\section{Two-photon Jaynes--Cummings model with dynamic Stark shifts}

\subsection{Model and result}

A ladder of three levels $|g\rangle$, $|e\rangle$, $|f\rangle$, with energies $0$, $\hbar\omega_e$, $\hbar\omega_f$, is coupled to one cavity mode of frequency $\omega$ and annihilation operator $a$. The levels are named as for a transmon, so that $|e\rangle$ is the intermediate level and $|f\rangle$ the upper one. The cavity is tuned to bare two-photon resonance, $2\omega=\omega_f$, which places it midway between the transition frequencies $\omega_e$ and $\omega_f-\omega_e$. The intermediate level is then detuned by
\begin{equation}
\Delta=\omega_e-\omega=\tfrac12\left[\omega_e-(\omega_f-\omega_e)\right],
\label{eq:tp-detuning}
\end{equation}
which we take to be positive. The system is closed, and the coupling has the rotating-wave form, with positive constants $g_1$ for the upper transition and $g_2$ for the lower one. All frequencies are angular, and Hamiltonians are divided by $\hbar$:
\begin{equation}
\begin{split}
H_{\rm lab}&=\omega a^\dagger a+\omega_e|e\rangle\langle e|+2\omega|f\rangle\langle f|+V,\\
V&=g_1\left(a|f\rangle\langle e|+a^\dagger|e\rangle\langle f|\right)
+g_2\left(a|e\rangle\langle g|+a^\dagger|g\rangle\langle e|\right).
\end{split}
\label{eq:tp-lab}
\end{equation}
Each term of $V$ exchanges one photon for one step of the ladder, so the excitation number $N=a^\dagger a+|e\rangle\langle e|+2|f\rangle\langle f|$ commutes with $H_{\rm lab}$. Passing to the frame that rotates with $\omega N$ leaves the populations of the bare states unchanged and gives
\begin{equation}
H=H_{\rm lab}-\omega N=H_0+V,\qquad H_0=\Delta|e\rangle\langle e|.
\label{eq:tp-H}
\end{equation}
For $n\ge0$ the block $N=n+2$ is spanned by $|f,n\rangle$, $|e,n+1\rangle$ and $|g,n+2\rangle$, where the second label counts photons. In this basis
\begin{equation}
H^{(n)}=\begin{pmatrix}0&u_n&0\\u_n&\Delta&v_n\\0&v_n&0\end{pmatrix},
\qquad u_n=g_1\sqrt{n+1},\qquad v_n=g_2\sqrt{n+2}.
\label{eq:tp-block}
\end{equation}
We define the total coupling of the block and its ratio to the detuning,
\begin{equation}
G_n=\sqrt{u_n^2+v_n^2},\qquad \epsilon_n=G_n/\Delta.
\label{eq:tp-eps}
\end{equation}

Let the system start in $|f,n\rangle$. The result to be derived is that, for $\epsilon_n\to0$ at fixed $\Omega_nt$, the probability of finding $|g,n+2\rangle$ tends to
\begin{equation}
P_n(t)=C_n\sin^2\frac{\Omega_nt}{2},
\label{eq:tp-result}
\end{equation}
with frequency and contrast
\begin{equation}
\Omega_n=\frac{g_1^2(n+1)+g_2^2(n+2)}{\Delta},\qquad
C_n=\frac{4g_1^2g_2^2(n+1)(n+2)}{(\Delta\Omega_n)^2}.
\label{eq:tp-OmegaC}
\end{equation}
In this convention $\Omega_n$ is the frequency of the population, whose period is $2\pi/\Omega_n$.

\subsection{First derivation: unitary elimination of the intermediate level}

The first route is a Schrieffer--Wolff transformation, carried out on the operators without choosing a photon number. We split the coupling into the part that leads into $|e\rangle$ and the part that leads out of it,
\begin{equation}
V=B+B^\dagger,\qquad B=g_1a^\dagger|e\rangle\langle f|+g_2a|e\rangle\langle g|.
\label{eq:tp-B}
\end{equation}
Both outer levels have zero energy in the rotating frame, so $[H_0,B]=\Delta B$ and $[H_0,B^\dagger]=-\Delta B^\dagger$. The anti-Hermitian operator
\begin{equation}
S=\frac{B-B^\dagger}{\Delta}
\quad\text{therefore satisfies}\quad [S,H_0]=-V.
\label{eq:tp-S}
\end{equation}
It commutes with $N$, and its norm in the block $N=n+2$ is $\epsilon_n$. Expanding $H'=e^SHe^{-S}$ in nested commutators and collecting equal powers of the coupling gives
\begin{equation}
\begin{split}
H'&=H_0+\bigl(V+[S,H_0]\bigr)+\Bigl([S,V]+\tfrac12[S,[S,H_0]]\Bigr)+\dots\\
&=H_0+\tfrac12[S,V]+\tfrac13[S,[S,V]]+\dots
\end{split}
\label{eq:tp-series}
\end{equation}
The first-order term has cancelled by Eq.~\eqref{eq:tp-S}. Every factor $S$ or $V$ moves the ladder into or out of $|e\rangle$, so the third-order term has no matrix element within the subspace of the outer levels $|f\rangle$ and $|g\rangle$. We truncate the series after the second-order term,
\begin{equation}
\tfrac12[S,V]=\frac{[B-B^\dagger,B+B^\dagger]}{2\Delta}=\frac{BB^\dagger-B^\dagger B}{\Delta}.
\label{eq:tp-second}
\end{equation}
The product $BB^\dagger$ is proportional to $|e\rangle\langle e|$, whereas $B^\dagger B$ acts within the outer levels. The intermediate level is thus decoupled at this order, and the outer levels evolve under $H_{\rm eff}=-B^\dagger B/\Delta$. Multiplying out, with $aa^\dagger=a^\dagger a+1$, we obtain
\begin{equation}
\begin{split}
H_{\rm eff}={}&-\frac{g_1^2}{\Delta}(a^\dagger a+1)|f\rangle\langle f|
-\frac{g_2^2}{\Delta}a^\dagger a\,|g\rangle\langle g|\\
&-\frac{g_1g_2}{\Delta}\left(a^2|f\rangle\langle g|+a^{\dagger2}|g\rangle\langle f|\right).
\end{split}
\label{eq:tp-Heff}
\end{equation}
This is the two-photon Jaynes--Cummings Hamiltonian. Its first line contains the dynamic Stark shifts, which are of the same order in the couplings as the two-photon exchange in the second line.

On the doublet $|f,n\rangle$, $|g,n+2\rangle$, with Pauli matrices defined so that $\sigma_z=+1$ for $|f,n\rangle$, Eq.~\eqref{eq:tp-Heff} becomes
\begin{equation}
H_{\rm eff}^{(n)}=-\frac1\Delta\begin{pmatrix}u_n^2&u_nv_n\\u_nv_n&v_n^2\end{pmatrix}
=-\frac{G_n^2}{2\Delta}+M_n,\qquad
M_n=\frac{\delta_n}{2}\sigma_z-\lambda_n\sigma_x.
\label{eq:tp-doublet}
\end{equation}
Here $\delta_n$ is the Stark shift of $|f,n\rangle$ minus that of $|g,n+2\rangle$, and $\lambda_n$ is the two-photon coupling:
\begin{equation}
\delta_n=\frac{v_n^2-u_n^2}{\Delta},\qquad \lambda_n=\frac{u_nv_n}{\Delta}.
\label{eq:tp-deltalambda}
\end{equation}
The multiple of the identity contributes a common phase. Since $\sigma_x$ and $\sigma_z$ anticommute, $M_n^2=(\delta_n^2+4\lambda_n^2)/4$, and the splitting of the doublet is
\begin{equation}
\sqrt{\delta_n^2+4\lambda_n^2}
=\frac{\sqrt{(v_n^2-u_n^2)^2+4u_n^2v_n^2}}{\Delta}
=\frac{u_n^2+v_n^2}{\Delta}=\Omega_n.
\label{eq:tp-splitting}
\end{equation}
Summing the even and odd powers in the exponential series gives
\begin{equation}
e^{-iM_nt}=\cos\frac{\Omega_nt}{2}-\frac{2iM_n}{\Omega_n}\sin\frac{\Omega_nt}{2}.
\label{eq:tp-propagator}
\end{equation}
The propagator of the original problem is $e^{-iHt}=e^{-S}e^{-iH't}e^{S}$, and at leading order in $\epsilon_n$ the outer factors are replaced by unity. The transition probability is then the squared off-diagonal element of Eq.~\eqref{eq:tp-propagator},
\begin{equation}
P_n(t)=\frac{4\lambda_n^2}{\Omega_n^2}\sin^2\frac{\Omega_nt}{2}.
\label{eq:tp-first}
\end{equation}
Inserting $u_n$ and $v_n$ yields Eqs.~\eqref{eq:tp-result} and \eqref{eq:tp-OmegaC}. The Stark shifts have two consequences. They reduce the contrast to $C_n=1-\delta_n^2/\Omega_n^2$, and they complete the square in Eq.~\eqref{eq:tp-splitting}, replacing the frequency $2\lambda_n\propto\sqrt{(n+1)(n+2)}$ by one that is linear in $n$.

\subsection{Second derivation: integration of the amplitude equations}

The second route solves the block of Eq.~\eqref{eq:tp-block} for arbitrary $\epsilon_n$ and takes the limit at the end. We fix $n$ and drop it as an index. The amplitudes of $|f,n\rangle$, $|e,n+1\rangle$ and $|g,n+2\rangle$ obey
\begin{equation}
i\dot c_f=uc_e,\qquad i\dot c_e=\Delta c_e+uc_f+vc_g,\qquad i\dot c_g=vc_e,
\label{eq:tp-amplitudes}
\end{equation}
with $c_f(0)=1$ and $c_e(0)=c_g(0)=0$. Introduce the bright and dark combinations
\begin{equation}
b=\frac{uc_f+vc_g}{G},\qquad d=\frac{vc_f-uc_g}{G}.
\label{eq:tp-brightdark}
\end{equation}
The first and third of Eqs.~\eqref{eq:tp-amplitudes} give $\dot d=0$, so $d=v/G$ at all times. The remaining equations are $i\dot b=Gc_e$ and $i\dot c_e=\Delta c_e+Gb$. Differentiating the first of these and substituting the second gives
\begin{equation}
\ddot b+i\Delta\dot b+G^2b=0,\qquad b(0)=u/G,\qquad \dot b(0)=0.
\label{eq:tp-ode}
\end{equation}
A solution $e^{-izt}$ requires $z^2-\Delta z-G^2=0$. The roots are $z=-W$ and $z=\Delta+W$, where
\begin{equation}
W=\frac{R-\Delta}{2},\qquad R=\sqrt{\Delta^2+4G^2},\qquad W(\Delta+W)=G^2.
\label{eq:tp-roots}
\end{equation}
We write $b=(u/G)F(t)$ with $F(0)=1$. The condition $\dot F(0)=0$ fixes the weights of the two exponentials:
\begin{equation}
F(t)=(1-w)e^{iWt}+w\,e^{-i(\Delta+W)t},\qquad w=\frac{W}{R}.
\label{eq:tp-F}
\end{equation}
Inverting Eq.~\eqref{eq:tp-brightdark} and using $c_e=i\dot b/G$, we find
\begin{equation}
\begin{gathered}
c_f=\frac{u^2F+v^2}{G^2},\qquad c_g=\frac{uv}{G^2}(F-1),\\
c_e=-\frac uR\left(e^{iWt}-e^{-i(\Delta+W)t}\right).
\end{gathered}
\label{eq:tp-solution}
\end{equation}
The intermediate level has the population $(4u^2/R^2)\sin^2(Rt/2)$, which does not exceed $4\epsilon^2$.

For the lower level we need $|F-1|^2=|F|^2+1-2\,{\rm Re}\,F$. Equation~\eqref{eq:tp-F} gives $|F|^2=1-4w(1-w)\sin^2(Rt/2)$ and ${\rm Re}\,F=(1-w)\cos Wt+w\cos(\Delta+W)t$. The full transition probability $\mathcal P=|c_g|^2$ is therefore
\begin{equation}
\begin{split}
\mathcal P(t)=\frac{4u^2v^2}{G^4}\Bigl[&(1-w)\sin^2\frac{Wt}{2}+w\sin^2\frac{(\Delta+W)t}{2}\\
&-w(1-w)\sin^2\frac{Rt}{2}\Bigr].
\end{split}
\label{eq:tp-full}
\end{equation}
Since $G^2=\Delta\Omega$, the prefactor is the contrast $C$ of Eq.~\eqref{eq:tp-OmegaC}. It appears here as four times the product of the initial bright and dark populations, $u^2/G^2$ and $v^2/G^2$.

To take the limit, we rewrite the last of Eqs.~\eqref{eq:tp-roots} as $W=\Omega-W^2/\Delta$. With $W>0$, $R>\Delta$ and $\Omega/\Delta=\epsilon^2$, it follows that
\begin{equation}
0<\Omega-W<\epsilon^2\Omega,\qquad 0<w<\epsilon^2.
\label{eq:tp-inequalities}
\end{equation}
The bracket in Eq.~\eqref{eq:tp-full} differs from $\sin^2(Wt/2)$ by at most $2w$, because each squared sine lies between $0$ and $1$. The slope of $\sin^2x$ is at most $1$ in magnitude, so $\sin^2(Wt/2)$ differs from $\sin^2(\Omega t/2)$ by at most $(\Omega-W)t/2$. Adding the two differences and restoring the index, we have for all $t\ge0$
\begin{equation}
\left|\mathcal P_n(t)-C_n\sin^2\frac{\Omega_nt}{2}\right|
\le C_n\epsilon_n^2\left(2+\frac{\Omega_nt}{2}\right).
\label{eq:tp-bound}
\end{equation}
The right-hand side vanishes for $\epsilon_n\to0$ at fixed $\Omega_nt$, which proves Eqs.~\eqref{eq:tp-result} and \eqref{eq:tp-OmegaC}.

\subsection{Revivals}

Let the ladder start in $|f\rangle$ and the field in any state with photon-number probabilities $p_n$. The projector on $|g\rangle$ commutes with $N$, so coherences between blocks do not contribute to its expectation value, and Eq.~\eqref{eq:tp-result} gives $P_g(t)=\sum_np_nP_n(t)$. For any ratio of the couplings the frequencies are equally spaced:
\begin{equation}
\Omega_n=\kappa(n+\nu),\qquad \kappa=\frac{g_1^2+g_2^2}{\Delta},\qquad
\nu=\frac{g_1^2+2g_2^2}{g_1^2+g_2^2}.
\label{eq:tp-linear}
\end{equation}
With the mean contrast $\bar C=\sum_np_nC_n$, the population becomes
\begin{equation}
P_g(t)=\frac{\bar C}{2}-\frac12{\rm Re}\left[e^{i\nu\kappa t}A(t)\right],\qquad
A(t)=\sum_np_nC_ne^{in\kappa t}.
\label{eq:tp-sum}
\end{equation}
The envelope $|A(t)|$ cannot exceed $\bar C$, and it reaches this value when all terms are in phase. If two neighbouring photon numbers are populated, that happens at the integer multiples of
\begin{equation}
T=\frac{2\pi}{\kappa}=\frac{2\pi\Delta}{g_1^2+g_2^2}
\label{eq:tp-T}
\end{equation}
and at no other time. These are the revivals. At the $k$th revival $\Omega_nkT/2=\pi k(n+\nu)$, so that
\begin{equation}
P_g(kT)=\bar C\sin^2(\pi k\nu).
\label{eq:tp-atrevival}
\end{equation}

For equal couplings, $g_1=g_2=g$, these formulas reduce to
\begin{equation}
\Omega_n=\frac{g^2(2n+3)}{\Delta},\qquad C_n=1-\frac1{(2n+3)^2},\qquad T=\frac{\pi\Delta}{g^2}.
\label{eq:tp-equal}
\end{equation}
Here $\nu=3/2$, so $P_g(kT)$ equals $\bar C$ for odd $k$ and $0$ for even $k$. The revivals recur with period $\pi\Delta/g^2$, and the population itself repeats after twice that time.

\subsection{Three-level model of a transmon}

We model the transmon as a Kerr ladder with level frequencies $\omega_m=m\omega_e-\Delta m(m-1)$ and coupling $g\sqrt m$ between the levels $m-1$ and $m$. Successive transition frequencies decrease by the anharmonicity $2\Delta$, in agreement with Eq.~\eqref{eq:tp-detuning}. In this subsection the ladder is truncated to $m=0,1,2$, which are $|g\rangle$, $|e\rangle$, $|f\rangle$. Then $g_2=g$ and $g_1=\sqrt2\,g$, and
\begin{equation}
\Omega_n=\frac{g^2(3n+4)}{\Delta},\qquad C_n=1-\frac{n^2}{(3n+4)^2},\qquad T=\frac{2\pi\Delta}{3g^2}.
\label{eq:tp-transmon}
\end{equation}
The two Stark shifts are equal for $n=0$, where the contrast is $1$, and the contrast falls towards $8/9$ as $n$ grows. Since $\nu=4/3$, the first three revivals have $P_g=3\bar C/4$, $3\bar C/4$ and $0$, and the population repeats after $3T$.

We assume the model parameters $2\Delta/2\pi=300$~MHz and $g/2\pi=2$~MHz. They give $\Omega_0/2\pi=106.7$~kHz, against the unexpanded slow frequency $W_0/2\pi=106.6$~kHz, and $T=12.5~\mu$s. For a coherent field with mean photon number $\bar n=4$, so that $p_n=e^{-\bar n}\bar n^n/n!$, the mean contrast is $\bar C=0.943$. Table~\ref{tab:tp-revivals} compares the limiting population with the full solution of the same three-level model.

The limiting form and the full solution for $P_g(t)$ are compared in the figure around the first revival, for the same parameters and $\bar n=4$. Both oscillate about $\bar C/2$ under nearly the same envelope, but the full solution lags slightly because $W_n<\Omega_n$. Since $t=T$ falls on a steep flank of the oscillation, this small lag is enough to lower $P_g(T)$ from 0.707 to 0.659.

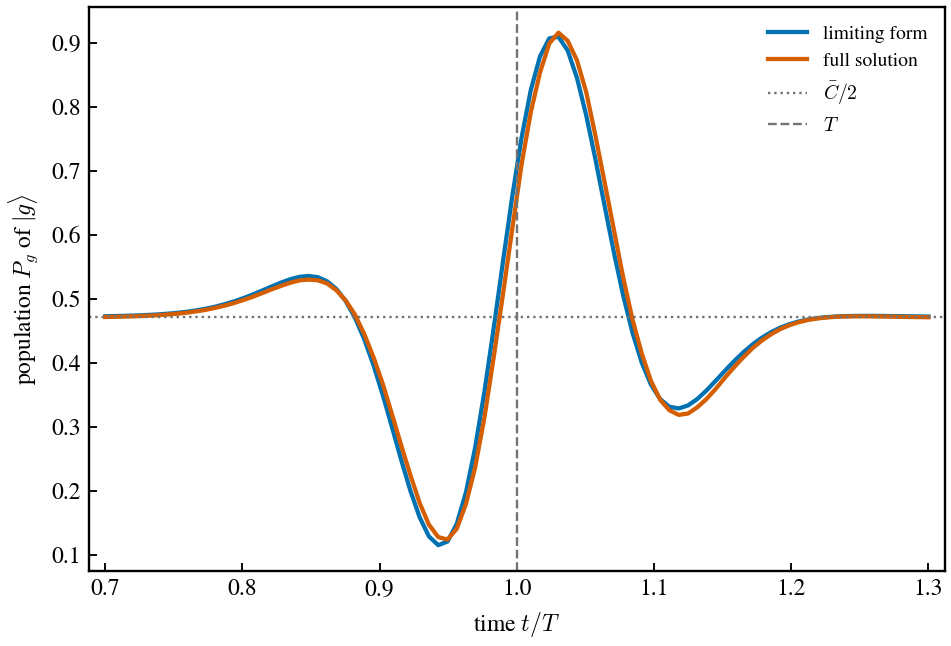

\begin{table}[ht]
\centering
\caption{Population of $|g\rangle$ in the three-level transmon model with a coherent field. The columns are the averages over $p_n$ of Eq.~\eqref{eq:tp-result}, of Eq.~\eqref{eq:tp-full} and of the right-hand side of Eq.~\eqref{eq:tp-bound}.}
\label{tab:tp-revivals}
\begin{tabular}{cccc}
\hline
$t$ & Limiting form & Full solution & Bound on the difference\\
\hline
$T/2$ & 0.471 & 0.471 & 0.031\\
$T$ & 0.707 & 0.659 & 0.056\\
$2T$ & 0.707 & 0.782 & 0.107\\
$3T$ & 0 & 0.035 & 0.157\\
\hline
\end{tabular}
\end{table}

\subsection{What each route assumes}

Both routes start from Eq.~\eqref{eq:tp-lab}. They share its premises: three levels, one mode, constant couplings of rotating-wave form, no damping, and bare two-photon resonance. Both take the ladder to be in the bare state $|f\rangle$ at $t=0$.

The first route assumes in addition that $\epsilon_n\ll1$ in every populated block, and it uses this twice. It truncates the series \eqref{eq:tp-series}, which alters the frequencies, and it replaces $e^{\pm S}$ by unity, which identifies the dressed states with the bare ones. The resonance condition enters through the single denominator $\Delta$ in $S$. The outcome is the operator \eqref{eq:tp-Heff}, which acts on any state of the outer levels and separates the Stark shifts from the exchange term.

The second route makes no assumption about $\epsilon_n$ up to and including Eq.~\eqref{eq:tp-full}. It relies instead on the conservation of the dark amplitude, which follows because the two outer states are degenerate and couple to one and the same intermediate state. Its bound \eqref{eq:tp-bound} supplies sufficient conditions for the result,
\begin{equation}
\epsilon_n^2\ll1,\qquad \epsilon_n^2\,\Omega_nt\ll1.
\label{eq:tp-conditions}
\end{equation}
The first controls the weight $w$ of the fast exponential, and the second controls the accumulated phase $(\Omega_n-W_n)t$. Since $\Omega_nT=2\pi(n+\nu)$ with $1<\nu<2$, both hold up to the $k$th revival if $2\pi k(n+2)\epsilon_n^2\ll1$ for the populated photon numbers.

The restriction to three levels is a separate premise, which does not follow from small $\epsilon_n$. To show this, add the level $m=3$ of the Kerr ladder, denoted $|h\rangle$, with the term $3|h\rangle\langle h|$ in $N$. Its energy in the rotating frame is $\omega_3-3\omega=-3\Delta$, and it couples through $B_h+B_h^\dagger$, where $B_h=\sqrt3\,g\,a|h\rangle\langle f|$. For $n\ge1$ the state $|h,n-1\rangle$ enters the equation for $c_f$, so the dark amplitude of the second route is no longer conserved. The first route carries over on adding $-(B_h-B_h^\dagger)/(3\Delta)$ to $S$. The cross terms between $B$ and $B_h$ have no matrix element within the outer levels, and $H_{\rm eff}$ gains the term
\begin{equation}
\frac{B_h^\dagger B_h}{3\Delta}=\frac{g^2}{\Delta}a^\dagger a\,|f\rangle\langle f|.
\label{eq:tp-fourth}
\end{equation}
Levels with $m\ge4$ do not couple directly to $|f\rangle$ or $|g\rangle$ and add nothing at second order. The shift \eqref{eq:tp-fourth} cancels the three-level value $\delta_n=-g^2n/\Delta$. At this order the untruncated Kerr ladder therefore oscillates with unit contrast at the frequency
\begin{equation}
\Omega_n^{\rm K}=2\lambda_n=\frac{2\sqrt2\,g^2}{\Delta}\sqrt{(n+1)(n+2)}.
\label{eq:tp-kerr}
\end{equation}
For $n=4$ and the assumed parameters, $\Omega_4^{\rm K}/2\pi=413.1$~kHz. Diagonalising the four-level block gives a doublet splitting of 412.0~kHz, whereas the three-level formula gives 426.7~kHz. For $n=0$ the block contains no level above $|f\rangle$, and Eqs.~\eqref{eq:tp-transmon} and \eqref{eq:tp-kerr} both give $4g^2/\Delta$. Equation~\eqref{eq:tp-OmegaC} thus describes the Kerr ladder with an initially empty cavity, and it holds at every $n$, under the conditions \eqref{eq:tp-conditions}, for a ladder in which $|f\rangle$ has no coupling to a higher level.